# Appendix. Long-range transition-state theory: scaling law and canonical overestimate

## Model and conventions

Two rigid fragments with reduced mass $\mu$ move classically on a single potential energy surface,

$$V(R,\Omega)=-\frac{C\,f(\Omega)}{R^{n}},\qquad C>0,\quad n>2. \tag{1}$$

Here $R$ is the distance between the centres of mass, and $\Omega$ collects the direction of the line of centres and the orientations of the fragments. The dimensionless function $f$ is bounded, and it is positive on a set of nonzero measure. Angle brackets denote the average over uniformly distributed directions and orientations, with $\langle 1\rangle=1$. The Hamiltonian is

$$H=\frac{p_R^2}{2\mu}+\frac{L^2}{2\mu R^2}+K_{\rm rot}+V, \tag{2}$$

where $L$ is the orbital angular momentum. The rotational energy $K_{\rm rot}$ is a sum of $r$ squares of angular momentum components, with constant moments of inertia. An atom contributes 0 to $r$, a linear fragment 2 and a nonlinear fragment 3. We abbreviate

$$\beta=\frac{1}{k_BT},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi\mu}},\qquad a=\frac{2}{n},\qquad s=1+\frac r2, \tag{3}$$

so that $0<a<1$ and $s\ge1$. The symbol $(z)_+^p$ means $z^p$ for $z>0$ and zero otherwise, including the case $p=0$. A minimum that is not attained is read as the greatest lower bound.

The gas is dilute, so that collisions are binary, and incoming pairs have a Boltzmann distribution at temperature $T$. Equation (1) is taken to hold at every $R$. A *capture* is a trajectory that comes from infinity and reaches $R=0$. Rate coefficients are defined for distinguishable partners A and B: the number of captures per unit volume and time is $k_{\rm cap}[{\rm A}][{\rm B}]$. The dividing surfaces are spheres of constant $R$.

## Problem 1. The flux through a sphere

*Find the equilibrium rate coefficient $k(R)$ for inward crossings of a sphere of radius $R$, and show that it bounds $k_{\rm cap}$ from above.*

**Solution.** Fill phase space with the equilibrium distribution that matches the given concentrations at infinite separation. Integration over the momenta leaves the measure of freely moving fragments multiplied by $e^{-\beta V}$. The concentration of B at distance $R$ from an A, averaged over $\Omega$, is therefore $[{\rm B}]\langle e^{-\beta V}\rangle$.

At every configuration the radial velocity has a Maxwell distribution. With $u$ the inward radial speed, the inward flux per unit concentration is

$$\int_0^\infty u\,\sqrt{\frac{\beta\mu}{2\pi}}\;e^{-\beta\mu u^2/2}\,du=\frac{1}{\sqrt{2\pi\beta\mu}}=\frac{\bar v}{4}.$$

Multiplication by the area $4\pi R^2$ gives

$$k(R)=\pi\bar v\,R^2\,\langle e^{-\beta V}\rangle. \tag{4}$$

The equilibrium density is a function of $H$ and is constant along a trajectory. By Liouville's theorem, the trajectories that arrive from infinity thus populate their part of the sphere with the density used in (4). Every captured trajectory crosses the sphere inward at least once. Equation (4) counts these crossings and adds three nonnegative contributions: repeated crossings, trajectories that turn back before capture, and trajectories that did not come from infinity.

Hence $k_{\rm cap}\le k(R)$ for every $R$. The lowest of these bounds defines the *canonical* variational rate coefficient,

$$k_T=\min_R k(R)\ \ge\ k_{\rm cap}. \tag{5}$$

## Problem 2. Three variational levels

*Resolve the flux (4) by total energy, and then by orbital angular momentum as well. Minimise within each resolved class and order the resulting rate coefficients.*

**Solution.** The flux carries the weight $u\,du$, which is proportional to the differential of the radial kinetic energy $K_R=\mu u^2/2$. Among crossing trajectories, $K_R$ therefore has the density $\beta e^{-\beta K_R}$. The remaining kinetic energy $K$ is a sum of $r+2=2s$ squares and has the gamma density $\beta^sK^{s-1}e^{-\beta K}/\Gamma(s)$. Inserting these two normalised densities into (4) gives

$$k(R)=\pi\bar vR^2\,\frac{\beta^{s+1}}{\Gamma(s)}\left\langle\int_0^\infty\! dK_R\int_0^\infty\! dK\,K^{s-1}e^{-\beta(K_R+K+V)}\right\rangle .$$

Replace $K_R$ by the total energy $E=K_R+K+V$. At fixed $E$, the variable $K$ runs from 0 to $E-V$, and its integral is $(E-V)_+^s/s$. Thus

$$k(R)=\frac{\pi\bar v\,\beta^{s+1}}{\Gamma(s+1)}\int_{-\infty}^{\infty}dE\,e^{-\beta E}\,R^2\left\langle(E-V)_+^s\right\rangle. \tag{6}$$

Energy is conserved, so the argument of Problem 1 applies to each energy shell separately, and each shell may have its own sphere. Pairs that come from infinity have $E\ge0$, so the negative energies can be dropped. This defines the *microcanonical* variational rate coefficient,

$$k_E=\frac{\pi\bar v\,\beta^{s+1}}{\Gamma(s+1)}\int_0^{\infty}dE\,e^{-\beta E}\,\min_R\left[R^2\left\langle(E-V)_+^s\right\rangle\right]\ \ge\ k_{\rm cap}. \tag{7}$$

For the next level put $\lambda=L^2/2\mu$. The orbital energy $\lambda/R^2$ is a sum of two squares and has the distribution $\beta e^{-\beta\lambda/R^2}d\lambda/R^2$, whose factor $1/R^2$ cancels the $R^2$ of the area. The energy $K_{\rm rot}$ has a gamma density of shape $s-1$ if $r>0$ and vanishes if $r=0$. Repeating the steps that led to (6) splits its integrand according to

$$\frac{R^2(E-V)_+^s}{\Gamma(s+1)}=\frac{1}{\Gamma(s)}\int_0^\infty d\lambda\,\left(E-V-\frac{\lambda}{R^2}\right)_+^{s-1}.$$

Minimising at fixed $E$ and $\lambda$ defines the *angular-momentum-resolved* rate coefficient,

$$k_L=\frac{\pi\bar v\,\beta^{s+1}}{\Gamma(s)}\int_0^{\infty}dE\,e^{-\beta E}\int_0^\infty d\lambda\,\min_R\left\langle\left(E-V-\frac{\lambda}{R^2}\right)_+^{s-1}\right\rangle. \tag{8}$$

The integral of a minimum cannot exceed the minimum of the integral, and the dropped negative energies contribute a nonnegative amount. Therefore

$$k_L\le k_E\le k_T. \tag{9}$$

The coefficients $k_E$ and $k_T$ bound $k_{\rm cap}$ for every admissible $f$. The same argument makes $k_L$ a bound under the further premise that $L$ is conserved, which holds for constant $f$. For anisotropic $f$, equation (8) defines a model in which $L$ is treated as conserved.

## Problem 3. The scaling law

*Show that all three levels have the same dependence on $\mu$, $C$ and $T$, and express their numerical coefficients through $f$.*

**Solution.** At the canonical level use the variable $x=\beta C/R^n$, which covers $(0,\infty)$ as $R$ does. Then $R^2=(\beta C)^a x^{-a}$ and $-\beta V=xf$, and (5) becomes $k_T=\pi\bar v(\beta C)^a\kappa_T$ with

$$\kappa_T=\min_{x>0}\;x^{-a}\langle e^{xf}\rangle. \tag{10}$$

At the microcanonical level use $y=C/(ER^n)$. Then $R^2=(C/E)^a y^{-a}$ and $E-V=E(1+yf)$. The bracket in (7) equals $C^aE^{s-a}y^{-a}\langle(1+yf)_+^s\rangle$, so the minimising $y$ is the same at all energies. The remaining integral is

$$\int_0^\infty E^{s-a}e^{-\beta E}\,dE=\Gamma(s+1-a)\,\beta^{a-s-1}.$$

It follows that $k_E=\pi\bar v(\beta C)^a\kappa_E$ with

$$\kappa_E=\frac{\Gamma(s+1-a)}{\Gamma(s+1)}\,\min_{y>0}\;y^{-a}\left\langle(1+yf)_+^s\right\rangle. \tag{11}$$

The functions minimised in (10) and (11) diverge at small argument through the power $-a$. They diverge at large argument because $f$ is positive on a set of nonzero measure and $s>a$. Both minima are therefore attained, at values $x_*$ and $y_*$, and the optimal spheres have the radii

$$R_T=\left(\frac{C}{x_*k_BT}\right)^{1/n},\qquad R_E=\left(\frac{C}{y_*E}\right)^{1/n}. \tag{12}$$

At the third level put in addition $\lambda=E\,(C/E)^a q$, so that $\lambda/R^2=Eq\,y^a$. The average in (8) supplies a factor $E^{s-1}$ and $d\lambda$ supplies $C^aE^{1-a}$. The same energy integral appears, and $k_L=\pi\bar v(\beta C)^a\kappa_L$ with

$$\kappa_L=\frac{\Gamma(s+1-a)}{\Gamma(s)}\int_0^\infty dq\,\min_{y>0}\left\langle(1-qy^a+yf)_+^{s-1}\right\rangle. \tag{13}$$

Inserting $\bar v$ and $a$ from (3) gives the scaling law

$$\boxed{\,k_i=\sqrt{8\pi}\;\kappa_i\;\mu^{-1/2}\,C^{2/n}\,(k_BT)^{1/2-2/n},\qquad i=T,\,E,\,L.\,} \tag{14}$$

The pure numbers $\kappa_i$ are fixed by $n$, $r$ and $f$, and they contain no moment of inertia. The ratio of any two levels is thus independent of $\mu$, $C$ and $T$. The temperature exponent is $-1/6$ for $n=3$, zero for $n=4$ and $+1/6$ for $n=6$.

## Problem 4. Capture by an isotropic potential

*For structureless partners ($f=1$, $r=0$), find $k_{\rm cap}$ from the trajectories and compare it with $k_E$.*

**Solution.** A collision with energy $E$ and impact parameter $b$ has $L^2/2\mu=Eb^2$, and both $E$ and $L$ are conserved. Its radial kinetic energy is

$$K_R=E+\frac{C}{R^n}-\frac{Eb^2}{R^2}.$$

If $K_R$ is positive at every $R$, the separation falls monotonically to zero. If $K_R$ reaches zero on the way in, the pair gets no closer. Capture therefore occurs for $b<b_c$, where

$$b_c^2=\min_R R^2\left(1+\frac{C}{ER^n}\right)=\left(\frac CE\right)^a\min_{y>0}\,y^{-a}(1+y). \tag{15}$$

The logarithmic derivative $-a/y+1/(1+y)$ vanishes at $y_*=a/(1-a)$, and the minimum over $y$ is

$$q_0=a^{-a}(1-a)^{a-1}. \tag{16}$$

The capture cross section is $\sigma(E)=\pi b_c^2=\pi q_0(C/E)^a$. Averaging the product of speed and cross section over the Maxwell distribution gives

$$k_{\rm cap}=\bar v\,\beta^2\int_0^\infty E\,\sigma(E)\,e^{-\beta E}\,dE=\pi\bar v(\beta C)^a\,q_0\,\Gamma(2-a).$$

With $\Gamma(2-a)=(1-a)\Gamma(1-a)$, this has the form (14) with the coefficient

$$\kappa_{\rm cap}=q_0\,\Gamma(2-a)=\left(\frac{n-2}{2}\right)^{2/n}\Gamma\!\left(1-\frac2n\right). \tag{17}$$

For $n=4$ the coefficient is $\sqrt\pi$, and (14) becomes the Langevin rate coefficient $2\pi\sqrt{2C/\mu}$.

Setting $f=1$ and $s=1$ in (11) gives $\kappa_E=q_0\Gamma(2-a)$ as well. Hence

$$k_E=k_{\rm cap}\qquad(f=1,\ r=0), \tag{18}$$

and the microcanonical minimum is exact for this system. The trajectories show why the bound is reached. The sphere $R_E$ is the one at which the minimum in (15) is attained, so a pair that crosses it with $K_R>0$ has $b<b_c$. Such a pair has $K_R>0$ at every separation: it came from infinity, crosses once and is captured. All three surplus contributions listed in Problem 1 vanish.

## Problem 5. The canonical overestimate

*For the system of Problem 4, find $\rho=k_T/k_{\rm cap}$. Determine its range for $n>2$, and separate the contribution of negative energies from that of using one sphere for all positive energies.*

**Solution.** With $f=1$, equation (10) requires the minimum of $x^{-a}e^x$. The logarithmic derivative $1-a/x$ vanishes at $x_*=a$, so

$$\kappa_T=\left(\frac ea\right)^a=\left(\frac{ne}{2}\right)^{2/n}. \tag{19}$$

Division by (17) gives

$$\boxed{\,\rho=\frac{k_T}{k_{\rm cap}}=\frac{1}{\Gamma(1-2/n)}\left(\frac{ne}{n-2}\right)^{2/n}.\,} \tag{20}$$

To find its range, write it as $\rho=e^a(1-a)^{1-a}/\Gamma(2-a)$. This expression tends to 1 as $a\to0$ and to $e$ as $a\to1$. With the digamma function $\psi=\Gamma'/\Gamma$, its logarithmic derivative is

$$\frac{d\ln\rho}{da}=D(1-a),\qquad D(z)=\psi(1+z)-\ln z. \tag{21}$$

The function $\psi$ is increasing, and its integral from $z$ to $z+1$ is $\ln[\Gamma(z+1)/\Gamma(z)]=\ln z$. Its value at the upper end therefore exceeds $\ln z$, so $D(z)>0$. The overestimate rises monotonically from 1 for $n\to\infty$ to $e$ for $n\to2$.

On the canonical sphere $-\beta V=a$. With $\epsilon=\beta E$ and $s=1$, the flux (6) is proportional to

$$\int_{-a}^\infty(\epsilon+a)\,e^{-\epsilon}\,d\epsilon=e^a,$$

of which the range $\epsilon>0$ supplies $1+a$. The overestimate thus factorises:

$$\rho=\rho_-\,\rho_+,\qquad \rho_-=\frac{e^a}{1+a},\qquad \rho_+=\frac{1+a}{(1-a)^a\,\Gamma(1-a)}. \tag{22}$$

The factor $\rho_-$ comes from pairs of negative energy, which cross the sphere without having come from infinity. The factor $\rho_+$ comes from using the single radius $R_T$ at all positive energies in place of $R_E$. Equations (17), (19), (20) and (22) give the following values.

| $n$ | $\kappa_{\rm cap}$ | $\kappa_T$ | $\rho_-$ | $\rho_+$ | $\rho$ |
|---|---|---|---|---|---|
| 3 | 1.688 | 2.552 | 1.169 | 1.294 | 1.51 |
| 4 | 1.772 | 2.332 | 1.099 | 1.197 | 1.32 |
| 6 | 1.706 | 2.013 | 1.047 | 1.127 | 1.18 |

## Problem 6. Rotating fragments with an isotropic potential

*Keep $f=1$ but let $r>0$. Which of the three levels reproduces $k_{\rm cap}$?*

**Solution.** The rotations decouple from the relative motion, so $\kappa_{\rm cap}$ is still given by (17). Equation (10) does not contain $s$, so (19) and (20) are unchanged too.

In (11), the function $y^{-a}(1+y)^s$ has its minimum at $y_*=a/(s-a)$, which gives

$$\kappa_E(s)=\frac{\Gamma(s+1-a)}{\Gamma(s+1)}\;\frac{s^s}{a^a\,(s-a)^{s-a}}. \tag{23}$$

Treating $s$ as continuous and using the function $D$ of (21), we find

$$\frac{d\ln\kappa_E}{ds}=D(s-a)-D(s).$$

The function $D$ decreases, because

$$\psi'(1+z)=\sum_{j=1}^\infty\frac1{(z+j)^2}<\int_0^\infty\frac{dt}{(z+t)^2}=\frac1z .$$

Hence $\kappa_E$ increases strictly with $s$ from its value $\kappa_{\rm cap}$ at $s=1$. For large $s$ the ratio of gamma functions in (23) behaves as $s^{-a}$, while $s^s/(s-a)^{s-a}$ behaves as $s^ae^a$. Thus $\kappa_E$ tends to the canonical value (19).

For two linear rotors, $s=3$, the ratio $\kappa_E/\kappa_{\rm cap}$ is 1.34 for $n=3$, 1.21 for $n=4$ and 1.12 for $n=6$. The equality (18) therefore requires that the sphere be optimised at fixed energy of the relative motion. A fixed total energy that includes $K_{\rm rot}$ mixes different relative energies on one sphere.

At the third level, the expression $1-qy^a+y$ in (13) is smallest at $y^{1-a}=aq$. With $q_0$ from (16), its value there is $1-(q/q_0)^{1/(1-a)}$, which is positive for $q<q_0$. The substitution $q=q_0t^{1-a}$ turns the integral over $q$ into a beta function:

$$\kappa_L=\frac{\Gamma(s+1-a)}{\Gamma(s)}\,q_0(1-a)\int_0^1t^{-a}(1-t)^{s-1}dt=q_0\,\Gamma(2-a).$$

So $k_L=k_{\rm cap}$ for an isotropic potential and every value of $r$.

The exponent $n$ is varied in the figure, which compares the three levels with $k_{\rm cap}$ at fixed $f=1$, using (17), (20) and (23); the ratios do not depend on $\mu$, $C$ or $T$. The canonical overestimate $\rho$ falls from $e$ at $n\to2$ towards 1 as the potential becomes steeper. The microcanonical curves for $r=2$, 4 and 6 lie between the exact result $k_L$ and the canonical curve, and they move towards the latter as rotations are added.

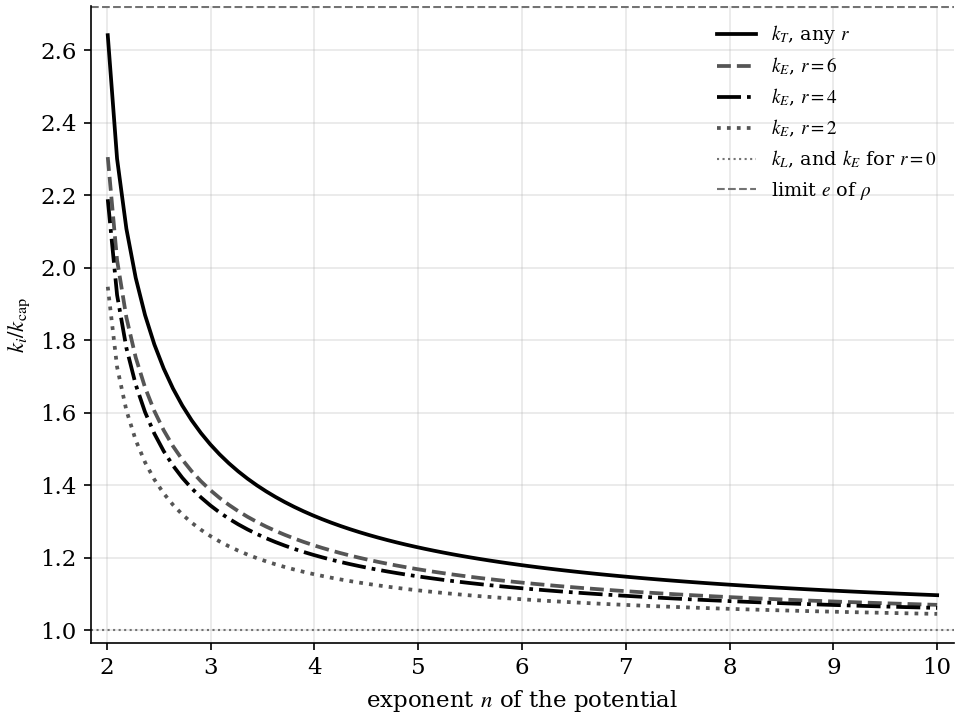

## Problem 7. Two dipoles

*Two linear rotors carry point dipoles of magnitudes $d_1$ and $d_2$ along their axes. Find the two bounds $\kappa_E$ and $\kappa_T$, and compare them with capture for dipoles held in their most attractive orientation.*

**Solution.** Let $\hat{\mathbf d}_1$, $\hat{\mathbf d}_2$ and $\hat{\mathbf R}$ be unit vectors along the dipoles and the line of centres. In SI units the dipole–dipole energy has the form (1) with

$$n=3,\qquad C=\frac{d_1d_2}{4\pi\varepsilon_0},\qquad f=3(\hat{\mathbf d}_1\cdot\hat{\mathbf R})(\hat{\mathbf d}_2\cdot\hat{\mathbf R})-\hat{\mathbf d}_1\cdot\hat{\mathbf d}_2. \tag{24}$$

Here $a=2/3$, $r=4$ and $s=3$. This potential exerts a torque on the orbit, so $L$ is not conserved, and the bounds supplied by Problem 2 are $k_E$ and $k_T$.

*Angular averages.* Put $c=\hat{\mathbf d}_1\cdot\hat{\mathbf R}$ and write $f=\hat{\mathbf d}_2\cdot\mathbf g$ with $\mathbf g=3c\,\hat{\mathbf R}-\hat{\mathbf d}_1$. The squared length of $\mathbf g$ is $9c^2-6c^2+1$. If $t$ is the cosine of the angle between $\hat{\mathbf d}_2$ and $\mathbf g$, then

$$f=g\,t,\qquad g=\sqrt{1+3c^2}, \tag{25}$$

where $c$ and $t$ are independent and uniform on $[-1,1]$. It follows that $|f|\le2$, that the odd moments of $f$ vanish, and that

$$\langle f^2\rangle=\langle 1+3c^2\rangle\langle t^2\rangle=\frac23 .$$

*Microcanonical level.* For real $z$ we have $(z)_+^3\ge z^3$, with equality if $z\ge0$. Therefore

$$y^{-2/3}\left\langle(1+yf)_+^3\right\rangle\ \ge\ y^{-2/3}\left(1+3y^2\langle f^2\rangle\right)=y^{-2/3}(1+2y^2),$$

with equality for $y\le1/2$, where $1+yf$ is nowhere negative. The derivative of the right side is $\tfrac23y^{-5/3}(4y^2-1)$, so its minimum lies at $y=1/2$. Equality holds at that point, which is thus the global minimum of the left side too. We obtain $y_*=1/2$ and the minimum value $\tfrac32\,2^{2/3}$. With $\Gamma(10/3)=\tfrac{28}{27}\Gamma(1/3)$, equation (11) gives

$$\kappa_E=\frac{\Gamma(10/3)}{6}\cdot\frac32\,2^{2/3}=\frac{7}{27}\,2^{2/3}\,\Gamma(1/3), \tag{26}$$

whose value is 1.103.

*Canonical level.* Averaging $e^{xgt}$ over $t$ leaves

$$M(x)=\langle e^{xf}\rangle=\int_0^1\frac{\sinh(xg)}{xg}\,dc. \tag{27}$$

The second derivative of $\ln M$ is the variance of $f$ under the weight $e^{xf}$ and is positive. The function $-\tfrac23\ln x$ is convex as well, so $x^{-2/3}M(x)$ has a single stationary point, its minimum. Differentiation of (27) gives $xM'=\int_0^1\cosh(xg)\,dc-M$, and the condition $xM'=\tfrac23M$ becomes

$$\int_0^1\cosh(x_*g)\,dc=\frac53\,M(x_*). \tag{28}$$

Its numerical solution is $x_*$ = 1.047, where $M$ = 1.417. Equation (10) then gives $\kappa_T$ = 1.374, and the ratio $\kappa_T/\kappa_E$ is 1.25. Since $k_{\rm cap}\le k_E$, the canonical rate coefficient exceeds the capture rate coefficient by at least this factor at every temperature. This lower limit takes the place of (20), whose derivation required constant $f$.

*Aligned dipoles.* Holding the dipoles head to tail replaces $f$ by its maximum, 2. The potential is then isotropic with strength $2C$, and (17) gives the coefficient $2^{2/3}\cdot2^{-2/3}\,\Gamma(1/3)=\Gamma(1/3)$. By (26), the capture rate coefficient of the rotating dipoles is at most the fraction $\tfrac{7}{27}2^{2/3}$, or 0.412, of the aligned value.

## Problem 8. A model of OH + OH

*Represent each OH radical by a classical rigid linear rotor of mass 17 amu with an assumed point dipole of 1.7 D. Use the single surface (24), with no electronic statistical factor.*

*(a) Evaluate $k_E$, $k_T$ and the dividing radii at 100, 300 and 500 K.*

*(b) The radicals have an initial concentration of 1.0 × 10¹⁴ cm⁻³ in a process gas held at 300 K. Bound their half-life if each capture removes both partners and there is no other source or sink.*

*(c) Find the share of $k_E$ that comes from spheres inside an assumed radius $R_0$ of 3 Å.*

**Solution.** (a) The reduced mass is 8.5 amu. With $d_1=d_2=d$, equation (24) gives $C$ = 1.80 eV Å³. The scaling law (14) becomes

$$k_i=A_i\;\mu^{-1/2}\left(\frac{d^2}{4\pi\varepsilon_0}\right)^{2/3}(k_BT)^{-1/6},\qquad A_i=\sqrt{8\pi}\,\kappa_i, \tag{29}$$

with $A_E$ = 5.53 and $A_T$ = 6.89. Both bounds are proportional to $d^{4/3}$.

By (12), the canonical radius is $R_T=(\beta C/x_*)^{1/3}$ and the microcanonical radius is $R_E=(2C/E)^{1/3}$. Problem 3 shows that the energies contribute to $k_E$ with the weight $E^{s-a}e^{-\beta E}=E^{7/3}e^{-\beta E}$, whose mean is $\bar E=\tfrac{10}{3}k_BT$. At this energy the radius is $R_E(\bar E)=(3\beta C/5)^{1/3}$. The model gives the following values.

| $T$ (K) | $R_T$ (Å) | $R_E(\bar E)$ (Å) | $k_T$ (cm³ s⁻¹) | $k_E$ (cm³ s⁻¹) |
|---|---|---|---|---|
| 100 | 5.85 | 5.01 | 7.60 × 10⁻¹⁰ | 6.09 × 10⁻¹⁰ |
| 300 | 4.05 | 3.47 | 6.33 × 10⁻¹⁰ | 5.07 × 10⁻¹⁰ |
| 500 | 3.42 | 2.93 | 5.81 × 10⁻¹⁰ | 4.66 × 10⁻¹⁰ |

The areas of the spheres shrink as $T^{-2/3}$ while the mean speed grows as $T^{1/2}$. From the first row to the last, both rate coefficients are therefore multiplied by the same factor, 0.765, and their ratio stays at 1.25.

(b) For identical partners the number of distinct pairs is half that obtained by setting $[{\rm A}]=[{\rm B}]=[{\rm OH}]$. Captures thus occur at the rate $\tfrac12k_{\rm cap}[{\rm OH}]^2$ per unit volume. Each removes two radicals, so

$$\frac{d[{\rm OH}]}{dt}=-k_{\rm cap}[{\rm OH}]^2,\qquad \frac1{[{\rm OH}]}=\frac1{[{\rm OH}]_0}+k_{\rm cap}t,$$

where $t$ now denotes time. The half-life obeys

$$t_{1/2}=\frac{1}{k_{\rm cap}[{\rm OH}]_0}\ \ge\ \frac{1}{k_E[{\rm OH}]_0}. \tag{30}$$

In the model it is at least 1.97 × 10⁻⁵ s. The canonical level gives the weaker lower bound of 1.58 × 10⁻⁵ s.

(c) The sphere $R_E$ lies inside $R_0$ if $E>E_0=2C/R_0^3$. Integrating the weight $E^{7/3}e^{-\beta E}$ over these energies gives the share

$$W=\frac{\Gamma(10/3,\ \beta E_0)}{\Gamma(10/3)}, \tag{31}$$

where $\Gamma(p,z)=\int_z^\infty\epsilon^{p-1}e^{-\epsilon}d\epsilon$ is the upper incomplete gamma function. Its values are 4.6 × 10⁻⁵ at 100 K, 0.15 at 300 K and 0.48 at 500 K.

The flux through a sphere depends on the potential on that sphere alone. The part $(1-W)k_E$ therefore bounds the rate coefficient with which pairs of energy below $E_0$ reach $R_0$, whatever the potential inside $R_0$. The remaining part $Wk_E$ rests on the premise that the dipole–dipole form continues inside $R_0$. Because $\beta E_0$ falls as $T$ rises, this share of the model's OH + OH rate coefficient grows with temperature.